# Does the $c/v$ scaling of accelerator activation survive depletion at the electrode?

## Question

I model the activation of a plating accelerator as irreversible uptake on an initially clean electrode. With $\theta$ the fraction of sites occupied, $c$ the accelerator concentration and $\eta$ the overpotential, my rate law is

$$\frac{d\theta}{dt}=k_0c\,e^{b|\eta|}(1-\theta),$$

where $k_0$ and $b$ are positive constants. For a forward sweep $|\eta|=vt$ I get

$$-\ln(1-\theta)=\frac{k_0c}{bv}\left(e^{b|\eta|}-1\right),\tag{1}$$

so the coverage at a given potential depends on $c$ and $v$ through $c/v$ alone.

My model bath is unstirred, has $c$ = 0.5 mol/m³ and is swept at $v$ = 20 mV/s. I assume $k_0$ = 0.02 m³/(mol s) and $b$ = 10 V⁻¹. But the surface takes its accelerator out of the solution next to it. Where did I suppose that this does not matter, what is the first correction, and how large is it here?

## Answer

You supposed that the concentration at the surface, $c_s$, stays equal to the bulk value $c$. Dropping this gives a correction that scales as $v^{-1/2}$ at fixed $c/v$, so it breaks the scaling.

### Where the assumption enters

The uptake rate is set by the concentration at the surface, so the rate law should contain $c_s(t)$. Define

$$x=b|\eta|=bvt,\qquad u=-\ln(1-\theta),\qquad s=\frac{c_s}{c},\qquad \lambda=\frac{k_0c}{bv}.$$

The rate law becomes

$$\frac{du}{dx}=\lambda e^{x}s(x),\qquad u(0)=0.\tag{2}$$

Setting $s=1$ gives $u_0=\lambda(e^x-1)$, which is (1). The assumption enters when $c_s$ is taken outside this integral. That step leaves $\lambda$ as the single parameter, and hence produces the $c/v$ scaling.

### Letting the surface concentration respond

Keep the other premises: the surface starts clean, nothing desorbs or is buried in the deposit, and the overpotential at the interface follows the ramp. Take the electrode as a fixed plane at $z=0$, with initially uniform solution filling $z>0$. The accelerator moves by diffusion alone, with constant coefficient $D$. Each molecule taken up fills one site, and there are $\Gamma$ moles of sites per unit area.

The flux into the surface is then $j=\Gamma\,d\theta/dt$. The concentration deficit $W(z,t)$, measured from the bulk value, obeys

$$\partial_tW=D\,\partial_z^2W,\qquad -D\,\partial_zW\big|_{z=0}=j,$$

and vanishes at $t=0$ and far from the electrode. Its Laplace transform, with variable $p$, is $\hat W=\hat j\,e^{-z\sqrt{p/D}}/\sqrt{pD}$. Since $p^{-1/2}$ is the transform of $(\pi t)^{-1/2}$, the convolution theorem gives

$$c_s(t)=c-\frac{1}{\sqrt{\pi D}}\int_0^t\frac{j(t')\,dt'}{\sqrt{t-t'}}.$$

Insert $j=\Gamma k_0c\,s\,e^{x-u}$ and change to the variable $y=bvt'$:

$$s(x)=1-\frac{\varepsilon}{\sqrt\pi}\int_0^x\frac{e^{y-u(y)}s(y)}{\sqrt{x-y}}\,dy,\qquad \varepsilon=\frac{\Gamma k_0}{\sqrt{Dbv}}.\tag{3}$$

Equations (2) and (3) form a closed problem with two parameters. The new one, $\varepsilon$, contains $v$ but not $c$. Multiplying $c$ and $v$ by the same factor preserves $\lambda$ and changes $\varepsilon$.

### The first correction

To first order in $\varepsilon$, put $s=1$ and $u=u_0$ inside the integral in (3):

$$s\simeq1-\varepsilon g(x),\qquad g(x)=\frac1{\sqrt\pi}\int_0^x\frac{e^{y-u_0(y)}}{\sqrt{x-y}}\,dy.$$

The premise of this expansion is that the fractional depletion $\varepsilon g$ is small up to the potential of interest.

Substitute into (2) and exchange the order of the two integrations. The inner integral is

$$\frac1{\sqrt\pi}\int_y^x\frac{e^{x'}dx'}{\sqrt{x'-y}}=e^{y}\,\mathrm{erfi}\sqrt{x-y},$$

where $\mathrm{erfi}\,q=(2/\sqrt\pi)\int_0^qe^{r^2}dr$. The corrected form of (1) is therefore

$$\boxed{-\ln(1-\theta)\simeq\lambda\left[e^x-1-\varepsilon J(x)\right]}\tag{4}$$

with

$$J(x)=\int_0^xe^{2y-u_0(y)}\,\mathrm{erfi}\sqrt{x-y}\;dy.$$

The integrand is positive, so depletion lowers the coverage. At a given potential $J$ depends on the bath through $\lambda$ alone, so at fixed $c/v$ the correction is proportional to $v^{-1/2}$.

### The shift of the half-coverage potential

Without depletion, $\theta=1/2$ is reached at $x_h=\ln(1+\ln2/\lambda)$. The slope of $u_0$ there is $\lambda e^{x_h}$. Making up the deficit $\lambda\varepsilon J(x_h)$ thus takes an extra overpotential, to first order,

$$\Delta|\eta|=\frac{\varepsilon}{b}\,e^{-x_h}J(x_h).\tag{5}$$

For small $\lambda$ this simplifies. Put $w=x_h-y$ and use $\lambda e^{x_h}=\lambda+\ln2$. As $\lambda\to0$ at fixed $\mu=\varepsilon/\lambda$,

$$\Delta|\eta|\to\frac{K\mu}{b},\qquad K=\ln2\int_0^\infty e^{-2w-(\ln2)e^{-w}}\,\mathrm{erfi}\sqrt w\;dw,\tag{6}$$

and quadrature gives $K$ = 0.254. The parameter that controls the shift is

$$\mu=\frac{\Gamma}{c\,\ell},\qquad \ell=\sqrt{\frac{D}{bv}}.$$

Here $\ell$ is the diffusion length for the time $1/(bv)$ in which the rate constant grows by a factor $e$. So $\mu$ compares a full monolayer with the amount of accelerator dissolved within that length. The rate constant $k_0$ has cancelled from (6).

### A bound that needs no expansion

The surface absorbs at a rate equal to a non-negative coefficient times $c_s$. The maximum principle for the diffusion equation then gives $0\le s\le1$, and (2) gives $0\le u\le u_0$.

The numerator in (3) is consequently at most $e^y$, which yields $s\ge1-\varepsilon e^x\,\mathrm{erf}\sqrt x$. Integrating (2) with this inequality gives

$$u_0-\frac{\lambda\varepsilon}{2}\left[e^{2x}\,\mathrm{erf}\sqrt x-\mathrm{erfi}\sqrt x\right]\le u\le u_0.\tag{7}$$

If the left side reaches $\ln2$ at $x_b$, the shift in the full problem (2)–(3) lies between zero and $(x_b-x_h)/b$.

### Size at 20 mV/s

Complete the model with the assumed values $\Gamma$ = 5 × 10⁻⁶ mol/m² and $D$ = 5 × 10⁻¹⁰ m²/s. All the numbers below belong to this model bath.

The parameters are $\lambda$ = 0.050, $\varepsilon$ = 0.010, $\ell$ = 50 µm and $\mu$ = 0.20. Equation (1) puts half coverage at $|\eta|$ = 270 mV, where $x_h$ = 2.70, $g$ = 9.14 and $J$ = 77.7. At that potential, to first order:

- The surface concentration is 9.1 % below the bulk value.
- The quantity $-\ln(1-\theta)$ is 5.6 % below (1). Because (1) is proportional to $k_0$, a rate constant inferred from this coverage with (1) is too low by the same percentage.
- The coverage is $\tfrac12(1-\lambda\varepsilon J)$ = 0.481 instead of one half.

By (5), **half coverage is delayed by 5.2 mV**. The small-$\lambda$ form (6) gives 5.1 mV, and (7) limits the shift in the full problem to at most 8.0 mV.

The three sweeps below share the same $c/v$, so (1) assigns them a single curve. The depletion is evaluated at $x_h$.

| $v$ (mV/s) | $c$ (mol/m³) | Depletion $\varepsilon g$ (%) | First-order shift (mV) | Upper bound on shift (mV) |
|---|---|---|---|---|
| 5.0 | 0.125 | 18.3 | 10.5 | 18.9 |
| 20 | 0.5 | 9.1 | 5.2 | 8.0 |
| 80 | 2 | 4.6 | 2.6 | 3.7 |

The slow sweep in the dilute bath departs most from (1). Diluting your bath tenfold while keeping 20 mV/s would give $\mu$ = 2.0 and $\varepsilon g$ = 0.87 at its own $x_h$. That case lies outside the premise of (4) and requires (2) and (3) together.

The shift (5) measures how far the $c/v$ scaling fails, and the figure follows it against sweep rate, with $c$ changed in proportion to $v$ so that $\lambda$ stays at 0.050 and with $k_0$, $b$, $\Gamma$ and $D$ fixed. Equation (1) predicts no shift at any sweep rate, whereas the first-order shift grows as $v^{-1/2}$ toward slow sweeps in dilute baths. The shift in the full problem lies between zero and the upper curve, which is the bound from (7).

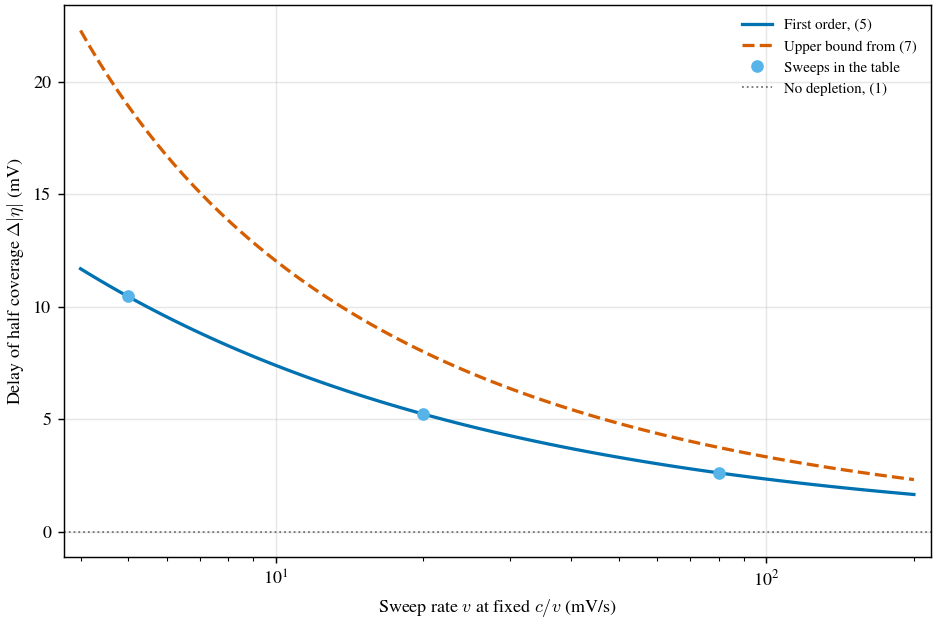

### Scaling with $c/v$ does not prove that depletion is absent

Suppose instead that stirring maintains a diffusion film of fixed thickness $\delta$, with a quasi-steady linear profile. The flux balance $D(c-c_s)/\delta=j$ then replaces (3) and gives

$$s=\frac{1}{1+(\Gamma k_0\delta/D)\,e^{x-u}}.$$

Neither $c$ nor $v$ appears explicitly. Equation (2) still contains them through $\lambda$ alone, so the curves coincide at equal $c/v$, although their shape differs from (1). In the unstirred bath the fixed length $\delta$ gives way to $\ell$, which depends on the sweep rate, and this dependence is what breaks the scaling.